\section*{Valley splitting over atomic steps in a silicon point contact}

Two conduction valleys in a silicon channel are coupled by the interface that confines the electrons. An atomic step changes the phase of this coupling, and the width of a point contact decides how many phases one electron samples. The task is to find the valley splitting when the width is tuned by a gate or by a magnetic field.

\subsection*{Model and conventions}

The axis $z$ is normal to the (001) atomic layers, $y$ points along the current and $x$ runs across the constriction. The narrowest section is taken as uniform along $y$, and the steps run parallel to $y$. The interface height $h(x)$ then depends on $x$ alone.

The model has two valleys at $\pm k_0$ on the $z$ axis, with one common in-plane mass $m$. Spin is left out. The lattice constant is assumed to be $a=0.54$~nm, and the valley position is assumed to be $k_0=0.85\,(2\pi/a)$. Neighbouring (001) layers of the diamond lattice lie $a/4$ apart.

The electron occupies the lowest lateral subband of a parabolic confinement. Its normalised density is
\begin{equation}
\rho(x)=\frac{1}{\sqrt{\pi}\,l}\,e^{-x^2/l^2}.
\end{equation}
The gate sets $l=l_0$ at zero field. Three cases are to be compared: $l_0=40$~nm, $l_0=15$~nm, and $l_0=40$~nm in a field $B=5$~T along $z$.

The wafer has a miscut $\theta$ with an assumed slope $\tan\theta=0.005$, which is an angle of 0.286 degrees. Equally spaced single-layer steps then bound terraces of width
\begin{equation}
w=\frac{a}{4\tan\theta}=27.0\ \text{nm}.
\end{equation}
The channel centre $x=0$ lies in the middle of a terrace. On a flat interface the splitting is assumed to be $E_{v0}=0.3$~meV.

\subsection*{The local coupling}

Let the interface lie at height $z_i$. The product of vertical envelope density and interface potential is a function $g(z-z_i)$, which is taken to keep its shape when the interface moves. The lattice-periodic parts of the Bloch functions are left out. The matrix element between the valleys $+k_0$ and $-k_0$ is
\begin{equation}
\Delta(z_i)=\int g(z-z_i)\,e^{-2ik_0z}\,dz=\Delta_0\,e^{-2ik_0z_i},
\end{equation}
as the substitution $z\to z+z_i$ shows. A single-layer step therefore rotates the coupling by the angle
\begin{equation}
\varphi=2k_0\,\frac a4=0.85\,\pi ,
\end{equation}
or 153 degrees. Measured from the common valley energy, the valley Hamiltonian is
\begin{equation}
H=\begin{pmatrix}0&\Delta\\ \Delta^*&0\end{pmatrix},
\end{equation}
with eigenvalues $\pm|\Delta|$. The splitting is $E_v=2|\Delta|$, and on a flat interface $E_{v0}=2|\Delta_0|$.

\subsection*{An attempt that is wrong}

\textbf{The reasoning in this section contains an error, and its answer is wrong.}

At each position $x$ the local coupling is $\Delta_0e^{-2ik_0h(x)}$, so the local splitting is twice its modulus. The electron is spread over the channel with density $\rho(x)$. Its splitting is therefore the average of the local splittings:
\begin{equation}
E_v=\int\rho(x)\,2\left|\Delta_0e^{-2ik_0h(x)}\right|dx
=2|\Delta_0|\int\rho(x)\,dx=E_{v0}.
\end{equation}
Steps have no effect. The splitting is 0.3 meV in all three cases, whatever the gate voltage, the miscut or the field.

\subsection*{The symptom}

The wrong answer does not contain $\varphi$, so it must survive any choice of $\varphi$. Choose $\varphi=\pi$ and let the electron lie half on one terrace and half on the next. The two terraces contribute the matrices
\begin{equation}
\begin{pmatrix}0&\Delta_0\\ \Delta_0^*&0\end{pmatrix}
\quad\text{and}\quad
\begin{pmatrix}0&-\Delta_0\\ -\Delta_0^*&0\end{pmatrix}.
\end{equation}
Their mean is the zero matrix, which has two equal eigenvalues. The splitting is zero, while the attempt predicts the full $E_{v0}$.

The mean matrix is the right object here. Within the lowest subband the state is $\psi(x)$ times a valley vector $\mathbf c$, with $|\psi|^2=\rho$. The expectation value of the coupling energy is
\begin{equation}
\mathbf c^\dagger\left[\int\rho(x)\,H(x)\,dx\right]\mathbf c .
\end{equation}
One vector $\mathbf c$ has to serve all terraces. It cannot adapt to the local phase.

\subsection*{The faulty line}

The error is the modulus inside the integral. The local splittings belong to different local eigenvectors, and the electron cannot occupy all of these at once. The complex coupling has to be averaged first, and the modulus is taken at the end:
\begin{equation}
\frac{E_v}{E_{v0}}=\left|\int\rho(x)\,e^{-2ik_0h(x)}\,dx\right|\le 1 .
\end{equation}
The inequality is the triangle inequality for integrals. It shows the direction of the error: averaging the modulus cannot give too small a splitting.

\subsection*{Mended derivation: one step}

Let a fraction $p$ of the density lie beyond a single step. Then
\begin{equation}
\frac{E_v}{E_{v0}}=\left|1-p+p\,e^{-i\varphi}\right|
=\sqrt{1-4p(1-p)\sin^2\frac{\varphi}{2}} .
\end{equation}
The product $p(1-p)$ is largest at $p=1/2$. The minimum is therefore $|\cos(\varphi/2)|=0.233$. It is not zero, because $\varphi$ differs from $\pi$.

The gate changes $p$. For a step at distance $s$ from the channel centre, the Gaussian density gives
\begin{equation}
p=\frac12\,\mathrm{erfc}\!\left(\frac{s}{l}\right).
\end{equation}
Consider a wafer region with one such step at an assumed $s=15$~nm. The wide channel has $p=0.298$ and $E_v/E_{v0}=0.457$. The narrow channel has $p=0.0786$ and $E_v/E_{v0}=0.852$. If the step lies at the centre, $p=1/2$ at every width, and the gate cannot lift the suppression by changing $l$.

\subsection*{Mended derivation: the vicinal staircase}

Number the terraces by $j$, with $j=0$ at the channel centre. The share of the density on terrace $j$ is
\begin{equation}
p_j=\frac12\left[\mathrm{erf}\frac{(j+\frac12)w}{l}-\mathrm{erf}\frac{(j-\frac12)w}{l}\right].
\end{equation}
Since $p_{-j}=p_j$, the imaginary parts cancel and
\begin{equation}
\frac{E_v}{E_{v0}}=\left|\sum_j p_j\,e^{-i\varphi j}\right|
=\left|\sum_j p_j\cos(\varphi j)\right| .
\end{equation}

A second form shows how the sum depends on width. Write $u=x/w$. The staircase phase factor, multiplied by $e^{i\varphi u}$, has period 1 in $u$ and equals $e^{i\varphi u}$ for $-\frac12<u<\frac12$. Its Fourier coefficients are
\begin{equation}
c_n=\int_{-1/2}^{1/2}e^{i(\varphi+2\pi n)u}\,du
=\frac{(-1)^n\sin(\varphi/2)}{\varphi/2+\pi n}.
\end{equation}
The Gaussian average of a plane wave is
\begin{equation}
\int\rho(x)\,e^{-iqx}\,dx=e^{-q^2l^2/4}.
\end{equation}
With $q=(\varphi+2\pi n)/w$ the coupling becomes
\begin{equation}
\frac{E_v}{E_{v0}}=\left|\sum_{n=-\infty}^{\infty}c_n\,
\exp\!\left[-\left(\frac{\varphi}{2}+\pi n\right)^2\frac{l^2}{w^2}\right]\right| .
\end{equation}

For $0<\varphi<\pi$ the term $n=0$ has the slowest decay. Because $\varphi/(2w)=k_0\tan\theta$, a channel with $l\gg w$ has
\begin{equation}
\frac{E_v}{E_{v0}}\simeq\frac{\sin(\varphi/2)}{\varphi/2}\,
e^{-(k_0l\tan\theta)^2}.
\end{equation}
The prefactor is 0.728 for the present step phase. In the wide channel at zero field this term gives 0.0146, and the full sum gives 0.0150.

The continuum limit is a different limit. Let the steps become lower and denser at fixed slope, so that $\varphi\to0$ and $w\to0$ while $\varphi/w=2k_0\tan\theta$ stays fixed. The prefactor tends to 1 and the terms with $n\neq0$ vanish. For a small angle, $\tan\theta\simeq\theta$, and the result is
\begin{equation}
\frac{E_v}{E_{v0}}=e^{-(k_0\theta l)^2}.
\end{equation}
This is the splitting for a smooth incline $h=\theta x$. Steps of fixed height $a/4$ keep the prefactor in a wide channel.

The full sum is compared with its $n=0$ term and with the smooth incline $e^{-(k_0l\tan\theta)^2}$ as $l$ varies, for $\tan\theta=0.005$ and $\varphi=0.85\,\pi$. In a wide channel the full sum merges with the $n=0$ term, while the incline stays above both. In a narrow channel the full sum lies above both approximations, and the $n=0$ term falls short because it levels off at 0.728.

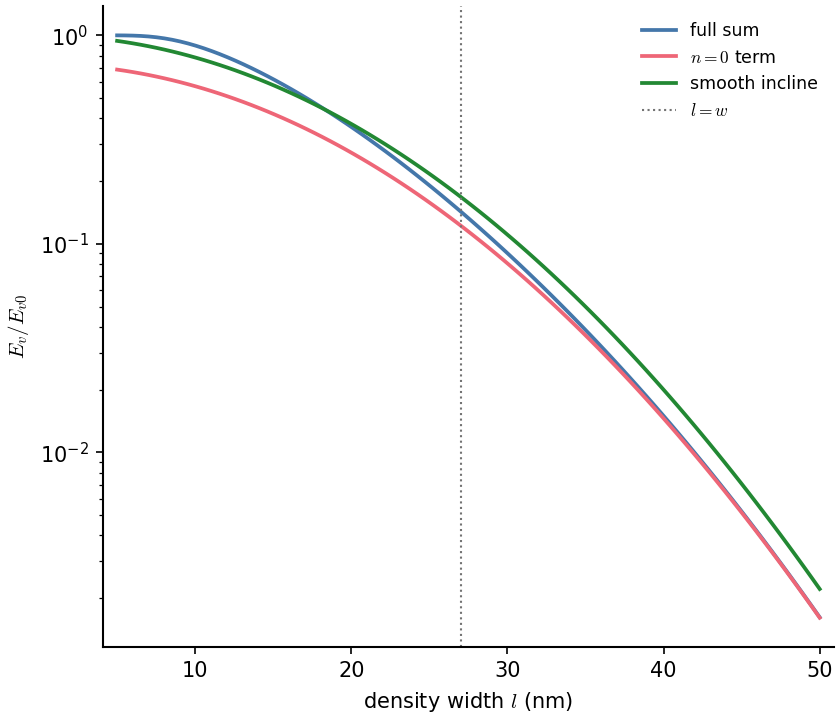

\subsection*{How the field narrows the state}

Take the vector potential $(0,Bx,0)$ and the state with $k_y=0$. The field adds $e^2B^2x^2/(2m)$ to the parabolic confinement, where $e$ is the elementary charge. The ground state remains Gaussian. With the magnetic length $l_B=\sqrt{\hbar/(eB)}$ its density has
\begin{equation}
\frac1{l^4}=\frac1{l_0^4}+\frac1{l_B^4},
\qquad
l=\frac{l_0}{\left[1+(l_0/l_B)^4\right]^{1/4}} .
\end{equation}
The mass has dropped out at given $l_0$. At 5 T the magnetic length is 11.5 nm, and the wide channel shrinks to $l=11.5$~nm.

As $B$ grows, $l$ approaches $l_B$ and both tend to zero. The share $p_0=\mathrm{erf}[w/(2l)]$ of the central terrace then tends to 1, and so does $E_v/E_{v0}$. The field lifts the suppression because the electron samples fewer phases.

\subsection*{Size of the error}

The table applies the full terrace sum to the vicinal channel. The column ``incline'' gives $e^{-(k_0l\tan\theta)^2}$ for comparison. The last column is the factor by which the wrong attempt overestimates the splitting.

\begin{center}
\begin{tabular}{lccccc}
Case & $l$ (nm) & $E_v/E_{v0}$ & incline & $E_v$ ($\mu$eV) & factor \\
\hline
wide, $B=0$ & 40 & 0.0150 & 0.0200 & 4.49 & 66.8 \\
narrow, $B=0$ & 15 & 0.616 & 0.577 & 185 & 1.62 \\
wide, 5 T & 11.5 & 0.819 & 0.726 & 246 & 1.22 \\
\end{tabular}
\end{center}

The wrong attempt gives 300 $\mu$eV in every row. In the wide channel at zero field the difference from the mended result is 296 $\mu$eV, which is 98.5 percent of the flat-interface splitting. The error is smaller in the other two rows, where the density is concentrated on the central terrace.

The attempt also misses the tuning. Narrowing the channel with the gate raises the model's splitting from 4.49 to 185 $\mu$eV, and applying the field to the wide channel raises it to 246 $\mu$eV. The attempt predicts no change in either case.

\subsection*{Order of operations}

For any step pattern that is uniform along the channel, the same premises give a procedure in four steps:
\begin{enumerate}
\item Find the density share $p_j$ of each terrace from the lateral wave function.
\item Give each terrace the phase factor $e^{-2ik_0h_j}$, where $h_j$ is its height.
\item Add the complex numbers $p_je^{-2ik_0h_j}$.
\item Take the modulus of the sum and multiply it by $E_{v0}$.
\end{enumerate}
Exchanging the last two operations turns the sum into $\sum_jp_j=1$ and removes every trace of the steps.